Dear colleague,

The solvent left in your cryopump after $N$ purge-and-rough cycles follows from two bookkeeping steps: a hold that redistributes the molecules, and a roughing stroke that removes part of the free gas. I derive the remaining fraction below, then bound the effect of a roughing stroke that takes a finite time, and finish with numbers for a model pump.

\section*{Premises and conventions}

The pump has been warmed, its refrigerator is off, and it is isolated from the process chamber. I treat one solvent species and use these premises.

\begin{enumerate}
\item The free volume $V$ and the temperature $T$ are constant and uniform. The gas in $V$ is ideal and well mixed.
\item The solvent has number density $n$ in the free volume. In equilibrium the sorbent holds $q=Kn$ solvent molecules, with the same constant $K>0$ throughout. Since $q$ is a number and $n$ a number per volume, $K$ has the dimension of a volume.
\item There is no liquid or frozen solvent, no chemical reaction, no leak and no return flow from the roughing line. Every solvent molecule is therefore either sorbed or in the free gas.
\item The purge gas contains no solvent, is not sorbed, and does not change $K$.
\item Each cycle has three parts. Purge gas is admitted with the roughing valve closed. The closed pump is then held until the solvent is in equilibrium between gas and sorbent. Finally the free gas is roughed so quickly that the sorbed amount does not change during the stroke.
\item Each stroke lowers the density of the free gas to the same fraction $r$ of its value at the start of the stroke, with $0<r<1$.
\end{enumerate}

I call the total number of solvent molecules the inventory,
\begin{equation}
I=q+Vn ,
\label{eq:inventory}
\end{equation}
and write $I_0$ for its value before the first cycle and $I_j$ for its value at the end of the $j$th roughing stroke. The inventory counts solvent and leaves out purge gas.

\section*{What the roughing fraction means for the solvent}

The premise on $r$ speaks of the free gas, which is a mixture. We need the corresponding statement for the solvent in it. Let the roughing line take in a volume $S(t)$ of gas per unit time. Because the gas is well mixed, species $i$ leaves at the rate $Sn_i$. With no exchange with the sorbent during the stroke,
\begin{equation}
V\frac{dn_i}{dt}=-S(t)\,n_i .
\label{eq:species}
\end{equation}
Dividing by $Vn_i$ and integrating over the stroke, from $t=0$ to $t=\tau$, gives
\begin{equation}
\frac{n_i(\tau)}{n_i(0)}=\exp\left(-\frac{1}{V}\int_0^\tau S(t)\,dt\right)=r .
\label{eq:r}
\end{equation}
The right-hand side does not depend on the species. Solvent, purge gas and their sum all fall by the same factor, so the solvent density also ends at $r$ times its starting value.

\section*{One cycle}

Suppose that a cycle begins with inventory $I_{j-1}$. Admitting purge gas adds no solvent, and the closed valve lets none out. The hold moves molecules between sorbent and gas without changing their total. At the end of the hold the solvent has an equilibrium density $n_j$, and inserting $q=Kn_j$ into (\ref{eq:inventory}) gives
\begin{equation}
I_{j-1}=Kn_j+Vn_j=(K+V)n_j .
\label{eq:hold}
\end{equation}
Hence
\begin{equation}
n_j=\frac{I_{j-1}}{K+V} .
\label{eq:nj}
\end{equation}
This step does not require the state at the start of the hold to be an equilibrium state. That matters, because every roughing stroke leaves the sorbent holding more than its equilibrium share.

During the quick stroke the sorbed amount stays at $Kn_j$, while the free solvent falls from $Vn_j$ to $rVn_j$. Adding what remains,
\begin{equation}
I_j=Kn_j+rVn_j=(K+rV)n_j .
\label{eq:rough}
\end{equation}
Substitution of (\ref{eq:nj}) eliminates the density:
\begin{equation}
I_j=f\,I_{j-1},\qquad f=\frac{K+rV}{K+V} .
\label{eq:cycle}
\end{equation}
The factor $f$ contains neither $j$ nor the inventory. This follows from the linear sorption law and from the use of the same $K$, $V$ and $r$ in each cycle.

\section*{All the cycles}

For $N=1$, equation (\ref{eq:cycle}) reads $I_1=fI_0$. If $I_{N-1}=f^{N-1}I_0$, one further cycle gives $I_N=fI_{N-1}=f^NI_0$. By induction, for every positive integer $N$,
\begin{equation}
\frac{I_N}{I_0}=\left(\frac{K+rV}{K+V}\right)^N .
\label{eq:result}
\end{equation}
This is the residual fraction of the original inventory. It includes the solvent still sorbed and the solvent left in the free volume.

We can check it by counting what went down the roughing line. Cycle $j$ removes $(1-r)Vn_j$ molecules, and (\ref{eq:nj}) with (\ref{eq:cycle}) gives $n_j=f^{j-1}n_1$. The geometric sum is
\begin{equation}
\sum_{j=1}^{N}(1-r)Vn_1f^{j-1}
=(1-r)Vn_1\,\frac{1-f^N}{1-f} .
\label{eq:sum}
\end{equation}
From the definition of $f$,
\begin{equation}
1-f=\frac{(1-r)V}{K+V} ,
\label{eq:oneminusf}
\end{equation}
so the sum equals $(K+V)n_1(1-f^N)=I_0(1-f^N)$. Together with the residue $I_0f^N$ it restores the original inventory.

If the pump is closed after the last stroke and allowed to equilibrate once more, its solvent density is $I_N/(K+V)=f^Nn_1$. The equilibrium partial pressure of solvent therefore falls by the same factor as the inventory. A reading taken immediately after the stroke corresponds instead to the density $rn_N$. The ratio of the later equilibrium density to this reading is
\begin{equation}
\frac{f^Nn_1}{r f^{N-1}n_1}=\frac{f}{r}
=\frac{K+rV}{r(K+V)}>1 ,
\label{eq:rebound}
\end{equation}
where the inequality follows from $K+rV-r(K+V)=K(1-r)>0$. The solvent pressure rises after the valve closes, even though no solvent enters the pump.

\section*{Deeper strokes or more cycles?}

It helps to introduce the equilibrium shares of the solvent,
\begin{equation}
a=\frac{K}{K+V},\qquad b=\frac{V}{K+V},\qquad a+b=1 ,
\label{eq:shares}
\end{equation}
for which $f=a+br$. As $r$ tends to zero, $f$ tends to $a$. A quick stroke cannot take the sorbed share, however deep it goes. For a target fraction $\phi$, with $0<\phi<1$, the requirement $f^N\leq\phi$ becomes
\begin{equation}
N\geq\frac{\ln\phi}{\ln f} ,
\label{eq:target}
\end{equation}
where the inequality turns round because $\ln f<0$. The required number of cycles is the smallest integer that satisfies it.

Now compare one stroke to $r=s^2$ with two strokes to $s$ each, separated by a hold that restores equilibrium. The single stroke leaves $a+bs^2$, and the pair leaves $(a+bs)^2$. Using $a+b=1$,
\begin{equation}
a+bs^2-(a+bs)^2=ab(1-s)^2>0 .
\label{eq:split}
\end{equation}
The two strokes leave less solvent, although by (\ref{eq:r}) their combined intake volume equals that of the single stroke. The gain comes from the intermediate hold, which refills the free volume from the sorbent.

Dividing the same intake among $m$ equal strokes, with a hold before each, leaves $(a+br^{1/m})^m$. For large $m$ we have $r^{1/m}=1+(\ln r)/m+O(m^{-2})$, and therefore
\begin{equation}
\lim_{m\to\infty}\left(a+br^{1/m}\right)^m
=\lim_{m\to\infty}\left(1+\frac{b\ln r}{m}+O(m^{-2})\right)^m
=r^b .
\label{eq:slow}
\end{equation}
The same value follows for roughing so slow that equilibrium holds throughout. In that case $n=I/(K+V)$ and $dI/dt=-SI/(K+V)$, so the inventory falls by $\exp[-\int_0^\tau S\,dt/(K+V)]=r^b$. Here $r$ still denotes the exponential of the intake in (\ref{eq:r}).

\section*{How quick is quick enough?}

Your roughing stroke takes a time $\tau$, during which some solvent leaves the sorbent. To bound the effect, I replace the frozen sorbent by one with linear exchange at a rate constant $k>0$:
\begin{equation}
\frac{dq}{dt}=k(Kn-q),\qquad
V\frac{dn}{dt}=-Sn-k(Kn-q) .
\label{eq:kinetic}
\end{equation}
The exchange terms cancel in the sum, which leaves $dI/dt=-Sn$. For $S\geq0$ neither $q$ nor $n$ can become negative, since at $q=0$ or $n=0$ the corresponding derivative is not negative.

In this section $r$ is defined by the intake exponential in (\ref{eq:r}). The purge gas is not sorbed and still obeys (\ref{eq:species}), so $r$ is the ratio of its final to its initial partial pressure. This gives you a definition of $r$ that desorbing solvent does not disturb.

Let $\delta=q-Kn$ be the excess on the sorbent. Differentiating and using (\ref{eq:kinetic}),
\begin{equation}
\frac{d\delta}{dt}=-k\left(1+\frac{K}{V}\right)\delta+\frac{K}{V}Sn .
\label{eq:delta}
\end{equation}
The stroke starts in equilibrium, with $\delta=0$, and the last term is never negative. Hence $\delta\geq0$ throughout the stroke. The gas equation then gives $V\,dn/dt\geq-Sn$, so that
\begin{equation}
n(t)\geq n_j\rho(t),\qquad
\rho(t)=\exp\left(-\frac{1}{V}\int_0^tS(t')\,dt'\right),
\label{eq:nbound}
\end{equation}
with $\rho(0)=1$ and $\rho(\tau)=r$. Since $S\rho=-V\,d\rho/dt$, the amount removed satisfies
\begin{equation}
\int_0^\tau Sn\,dt\geq n_j\int_0^\tau S\rho\,dt=(1-r)Vn_j .
\label{eq:removed}
\end{equation}
At most $(K+rV)n_j$ molecules can therefore remain.

For a lower bound, $Kn\geq0$ gives $dq/dt\geq-kq$, and hence $q(\tau)\geq Kn_je^{-k\tau}$. The free gas retains at least $rVn_j$ by (\ref{eq:nbound}). Dividing both bounds by the initial inventory $(K+V)n_j$, we find for the actual cycle factor $f_k$
\begin{equation}
\frac{Ke^{-k\tau}+rV}{K+V}\leq f_k\leq\frac{K+rV}{K+V} .
\label{eq:bracket}
\end{equation}
The bounds meet as $k\tau\to0$, which recovers the quick-stroke formula. At fixed $r$, desorption during the stroke can reduce the residue but cannot increase it. If each hold restores equilibrium, the $N$th powers of the two bounds enclose the residual fraction after $N$ cycles.

The same model tells you how long to hold. With the roughing valve closed, $S=0$, and (\ref{eq:delta}) integrates to
\begin{equation}
\frac{\delta(t)}{\delta(0)}=\exp\left[-k\left(1+\frac{K}{V}\right)t\right] .
\label{eq:wait}
\end{equation}
The stroke should be short compared with $1/k$, and the hold long compared with $1/[k(1+K/V)]$.

\section*{A cryopump loaded with resist solvent}

Consider a model cryopump that has collected solvent vapour after resist processing. Its free volume is 0.008 m$^3$, and it has been warmed to 300 K. It contains 1.0 × 10²¹ solvent molecules. For the sorbent I take an assumed capacity constant $K$ of 0.012 m$^3$ and an assumed exchange rate constant $k$ of 0.001 s$^{-1}$. The results below therefore belong to this model pump.

The first hold establishes a solvent partial pressure, by the ideal-gas law and (\ref{eq:nj}), of
\begin{equation}
p_1=\frac{I_0k_{\mathrm B}T}{K+V} ,
\label{eq:pressure}
\end{equation}
which is 207 Pa. In each cycle the purge gas is brought to a partial pressure of 100000 Pa and roughed to 1000 Pa. Its pressure ratio gives $r=$ 0.0100. The sorbed share at equilibrium is $a=$ 0.600, and (\ref{eq:cycle}) gives
\begin{equation}
f=a+(1-a)r ,
\label{eq:numberf}
\end{equation}
with the value 0.604. Each quick stroke thus leaves more than half of the solvent in the pump.

Let the target be a residual fraction of 0.01. The ratio in (\ref{eq:target}) is 9.13, so 10 cycles are needed. They leave
\begin{equation}
\frac{I_N}{I_0}=f^N ,
\label{eq:numberresult}
\end{equation}
which is 0.00646, or 6.46 × 10¹⁸ molecules. After a final closed hold the solvent partial pressure is 1.34 Pa. Deeper roughing would not save a cycle here: even in the limit $r\to0$, one cycle fewer would leave the fraction 0.01008, which is above the target.

Finally, let each stroke last 10 s and each hold 3600 s. By (\ref{eq:wait}), a fraction 1.2 × 10⁻⁴ of the initial excess on the sorbent survives a hold; I set this remainder to zero and start every stroke in equilibrium. The bounds (\ref{eq:bracket}) then place the residual fraction after all the cycles between 0.00585 and 0.00646. Integrating (\ref{eq:kinetic}) at constant $S$ gives 0.00610, which lies between them. The model pump meets the target with desorption during the strokes as well as without it.

Stroke time $\tau$ is varied in the plot of the cycle factor $f_k$ and its bounds, with $r=$ 0.0100, $K=$ 0.012 m$^3$, $V=$ 0.008 m$^3$ and $k=$ 0.001 s$^{-1}$ held fixed, $S$ constant during each stroke, and equilibrium at its start. For strokes short compared with $1/k$, $f_k$ stays close to the quick-stroke value 0.604. For long strokes it falls to the slow-roughing limit $r^b=$ 0.158, while the lower bound drops well below it.

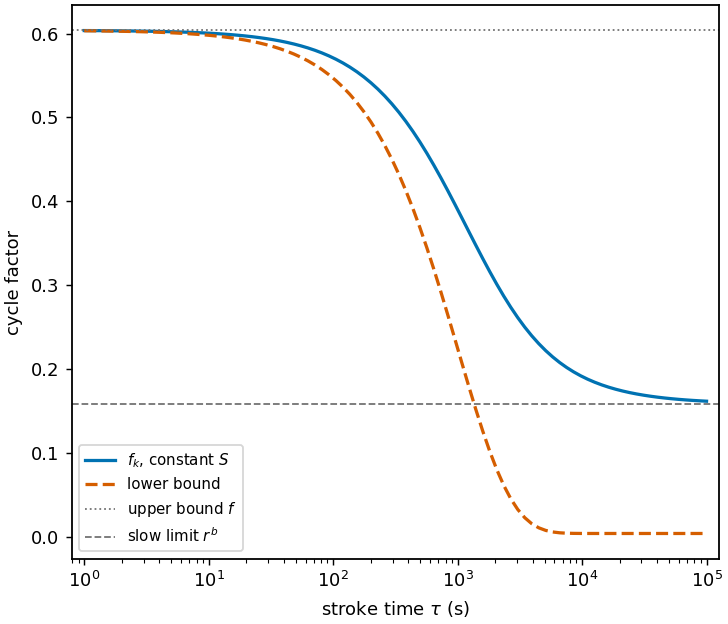

